Why the polarisation gap of a fine EUV line grating starts at second order

Fine absorber lines on a mask can be replaced by a uniform layer with one permittivity for light polarised along the lines and another for light polarised across them. This guide derives both permittivities and their difference, first for a vanishing period and then for a finite one. At each "Predict" you are asked to settle the next step before reading on.

1. Premises and conventions

The lines run along y, the pattern repeats along x with period p, and light travels along z at normal incidence. Material 1 fills the fraction f of each period and material 2 the fraction 1 − f, with 0 < f < 1. Both are isotropic, linear and non-magnetic, with complex permittivities ε₁ and ε₂ relative to vacuum.

Fields vary in time as exp(−iωt), so an absorbing material has ε = (n + ik)² with k > 0. The vacuum wavelength is λ and k₀ = 2π/λ. Angle brackets denote the average over one period:

⟨ε⟩ = fε₁ + (1 − f)ε₂.

Neither ε₁, ε₂, ⟨ε⟩ nor fε₂ + (1 − f)ε₁ is zero.

In the vacuum above the lines, diffraction order m has the lateral wavenumber 2πm/p. For p < λ this exceeds k₀ for every m ≠ 0, so those orders decay away from the mask and the zeroth order alone carries power away. The zero-order model follows the matching mode inside the absorber: the one whose field becomes uniform in x when the two materials become equal. Its depth dependence is exp(iβz), and its effective permittivity is defined as

N = β²/k₀².

The value for electric field along the lines is called N_y, and that for electric field across them N_x. The polarisation gap is G = N_y − N_x.

2. The two mode equations

Maxwell's equations without free charge or free current give two wave equations:

curl curl E = k₀² ε E,
curl (ε⁻¹ curl H) = k₀² H.

Field along the lines. Put E = ŷ u(x) exp(iβz). This field has no divergence, so curl curl E = −∇²E, and the first equation becomes

u″ + k₀²(ε − N_y)u = 0.   (1)

Field across the lines. Put H = ŷ h(x) exp(iβz). The electric field then lies in the xz plane, and its x component is proportional to h/ε. The y component of the second equation is

(h′/ε)′ + k₀²(1 − N_x/ε)h = 0.   (2)

At normal incidence u and h are periodic in x. The quantities u, u′, h and h′/ε are continuous at the material boundaries, because they represent tangential field components.

Predict: what remains of (1) and (2) when each is averaged over a period?

The first term of each equation is the derivative of a continuous periodic function, so its average is zero. What remains is

⟨(ε − N_y)u⟩ = 0,   (3)
⟨(1 − N_x/ε)h⟩ = 0.   (4)

These two relations hold at any period.

3. The limit of a vanishing period

Let p → 0 at fixed λ, ε₁, ε₂ and f, and follow the mode whose N stays bounded. Measure position by ξ = x/p, so that one period has unit length. Equation (1) becomes

d²u/dξ² = −p²k₀²(ε − N_y)u.

The right side tends to zero, so du/dξ tends to a constant. Periodicity makes that constant zero, and u becomes uniform.

Equation (2) becomes

d/dξ[(1/ε) dh/dξ] = −p²k₀²(1 − N_x/ε)h.

Here (1/ε) dh/dξ tends to a constant C, so dh/dξ tends to Cε. Periodicity requires C⟨ε⟩ = 0. Since ⟨ε⟩ ≠ 0, C = 0 and h becomes uniform as well.

Predict: which average does each polarisation receive?

With uniform u, relation (3) gives the arithmetic mean:

ε_y = fε₁ + (1 − f)ε₂.   (5)

With uniform h, relation (4) gives 1 = N_x⟨1/ε⟩, which is the harmonic mean:

ε_x = 1/[f/ε₁ + (1 − f)/ε₂] = ε₁ε₂/[fε₂ + (1 − f)ε₁].   (6)

The symbols ε_y and ε_x denote the limits of N_y and N_x.

4. The gap in closed form

Subtract (6) from (5) over the common denominator fε₂ + (1 − f)ε₁. The numerator is

[fε₁ + (1 − f)ε₂][fε₂ + (1 − f)ε₁] − ε₁ε₂.

Multiplying out gives

f(1 − f)(ε₁² + ε₂²) + [f² + (1 − f)² − 1]ε₁ε₂.

Predict: what does the second bracket equal?

Since f² + (1 − f)² − 1 = −2f(1 − f), the numerator is a perfect square times f(1 − f). Therefore

ε_y − ε_x = f(1 − f)(ε₁ − ε₂)²/[fε₂ + (1 − f)ε₁].   (7)

This is an identity between the two means, with no expansion in the contrast.

To read off its order, let material 2 be vacuum, ε₂ = 1, and write ε₁ = 1 + χ. Then

ε_y − ε_x = f(1 − f)χ²/[1 + (1 − f)χ]
          = f(1 − f)χ² − f(1 − f)²χ³ + …,   (8)

where the series converges for |(1 − f)χ| < 1. The arithmetic mean is 1 + fχ. The harmonic mean has the same linear term, because their difference begins with χ². The first-order effect of the absorber is thus common to both polarisations.

5. Does a finite period change the second-order gap?

Equation (7) was obtained for p → 0. To treat a finite period, keep p and λ fixed and make the contrast small instead. Write

a = ⟨ε⟩, Δ = ε₁ − ε₂, ε = a + η(x), ⟨η⟩ = 0.

In material 1, η = (1 − f)Δ; in material 2, η = −fΔ. Hence

⟨η²⟩ = f(1 − f)²Δ² + (1 − f)f²Δ² = f(1 − f)Δ².   (9)

At zero contrast the periodic modes have N = a − (mλ/p)² with integer m. The uniform mode, m = 0, is therefore isolated and simple for each polarisation. Analytic perturbation theory then gives N and the mode field as power series in the size of η, at fixed a.

Normalise both modes by ⟨u⟩ = ⟨h⟩ = 1, and write

u = 1 + u₁ + u₂ + …,
h = 1 + h₁ + h₂ + …,

where the subscript counts powers of η. Every correction has zero average.

Field along the lines. Relation (3) becomes

N_y = a + ⟨ηu⟩.

Since ⟨η⟩ = 0, there is no first-order shift. The first-order part of (1) is therefore

u₁″ = −k₀²η,   (10)

and to second order

N_y = a + ⟨ηu₁⟩.   (11)

Field across the lines. Expand the reciprocal permittivity:

1/ε = 1/a − η/a² + η²/a³ − …

Relation (4) reads 1/N_x = ⟨h/ε⟩. To second order this is

1/N_x = 1/a + ⟨η²⟩/a³ − ⟨ηh₁⟩/a².

The first-order shift again vanishes. Inverting to the same order gives

N_x = a − ⟨η²⟩/a + ⟨ηh₁⟩.   (12)

Predict: how is h₁ related to u₁?

With N_x = a up to second-order terms, the first-order part of 1 − N_x/ε is η/a. The first-order part of (2) is then h₁″/a + k₀²η/a = 0, or

h₁″ = −k₀²η.

This is equation (10) again. Both functions are periodic with zero average, so h₁ = u₁. The terms ⟨ηu₁⟩ and ⟨ηh₁⟩ in (11) and (12) cancel on subtraction:

G = ⟨η²⟩/a = f(1 − f)Δ²/a, up to terms of third order in Δ.   (13)

The period has dropped out of the second-order gap.

Equation (13) agrees with (7) at this order. To see this, insert ε₁ = a + (1 − f)Δ and ε₂ = a − fΔ into the denominator of (7):

fε₂ + (1 − f)ε₁ = a + (1 − 2f)Δ.

The extra term affects the gap from third order on. At half filling it vanishes, and both expressions equal Δ²/(4a).

6. The shift shared by both polarisations

The period does act on N_y and N_x separately, through the common term S = ⟨ηu₁⟩. Replacing η by −u₁″/k₀² and integrating by parts over a period gives

S = ⟨(u₁′)²⟩/k₀².

Predict: what is the shape of u₁′ inside each material?

By (10), its slope is constant in each material. Periodicity of u₁ requires ⟨u₁′⟩ = 0. With s measured from the centre of the material concerned, the solution is

material 1: u₁′ = −k₀²(1 − f)Δ s, for |s| ≤ fp/2,
material 2: u₁′ = +k₀²fΔ s, for |s| ≤ (1 − f)p/2.

The two pieces agree at the boundaries, and each has zero average. Integrating their squares and dividing by p and k₀² gives

S = k₀²p²f²(1 − f)²Δ²/12 = (π²/3)(p/λ)² f²(1 − f)²Δ².   (14)

The effective permittivities at finite period, correct to second order in Δ, are therefore

N_y = ε_y + S,
N_x = ε_x + S.   (15)

The period moves both permittivities together and leaves their second-order separation unchanged.

7. A check that does not expand in the contrast

At half filling, equations (1) and (2) can be solved piece by piece. Put q_j² = k₀²(ε_j − N) for j = 1, 2. The mode that becomes uniform is even about the centre of each material, so it is proportional to cos(q_j s) there. Each half-width is p/4.

Predict: which two continuity conditions fix N?

For field along the lines, u and u′ are continuous. Dividing the condition on u′ by that on u gives

q₁ tan(q₁p/4) + q₂ tan(q₂p/4) = 0.   (16)

For field across the lines, h and h′/ε are continuous, and the same division gives

(q₁/ε₁) tan(q₁p/4) + (q₂/ε₂) tan(q₂p/4) = 0.   (17)

The roots near (15) provide a test of the perturbation result at the actual period and contrast.

8. Numerical illustration: a TaBN-like absorber and vacuum

Take a period of 6 nm, a filling fraction f = 0.5 and a wavelength of 13.5 nm. The absorber is a model of TaBN type with assumed optical constants n = 0.95 and k = 0.03; its assumed thickness is 60 nm. The results below belong to this model.

The period is smaller than the wavelength, as the zero-order premise requires. The absorber permittivity ε₁ = (n + ik)² has

real part 0.9016,
imaginary part 0.0570.

Equation (7), which at half filling equals (13), gives a polarisation gap with

real part 0.00160,
imaginary part −0.00300.

The magnitude of this gap is 6.0 % of the magnitude of the common first-order term fχ.

Predict: which polarisation is absorbed more strongly?

The imaginary part of N_y − N_x is negative, so N_x has the larger imaginary part. The sign follows from the leading term f(1 − f)χ²: its imaginary part is proportional to the product of the real and imaginary parts of χ, which are negative and positive here.

The common shift S from (14) has magnitude 5.25 × 10⁻⁴, which is 15 % of the magnitude of the gap. It enters both permittivities and cancels from their difference. Solving (16) and (17) numerically gives a gap that differs from Δ²/(4a) by a relative amount of 3.5 × 10⁻⁴.

The gap stays nearly level as the period grows, while the common shift S climbs with the square of the period. The curves show the magnitudes of both, the gap from the numerical solution of (16) and (17) and the shift from (14), for periods below the wavelength, with f = 0.5, λ = 13.5 nm, n = 0.95 and k = 0.03 held fixed.

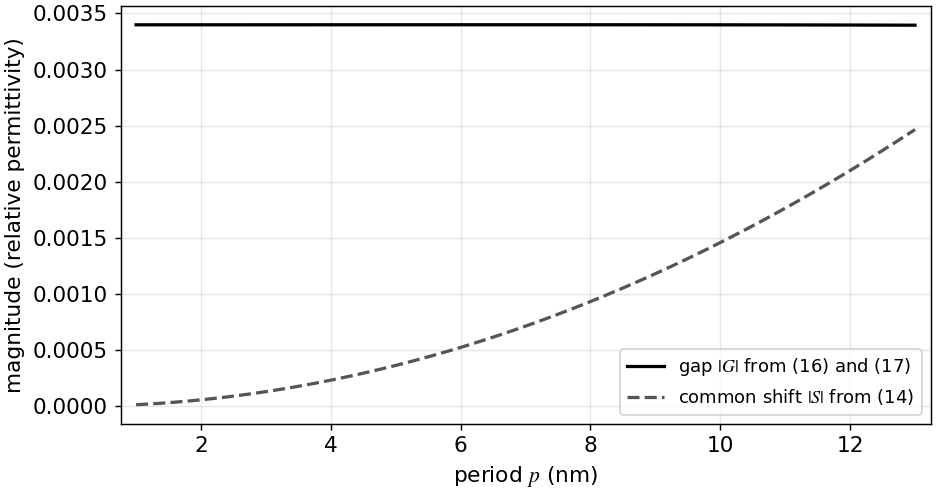

For the effect over the absorber thickness d, use the complex mode indices √N_y and √N_x, taking the roots with positive imaginary part. During one downward pass, with reflections at the top and bottom surfaces excluded, the phase difference is

k₀d Re(√N_y − √N_x) = 0.0223 rad.

If both modes start with equal amplitude, the ratio of their squared amplitudes at depth d, along the lines to across the lines, is

exp[−2k₀d Im(√N_y − √N_x)] = 1.090.

In this model, the mode polarised along the lines therefore leaves the pass with the larger amplitude, through a difference that begins at second order in the contrast.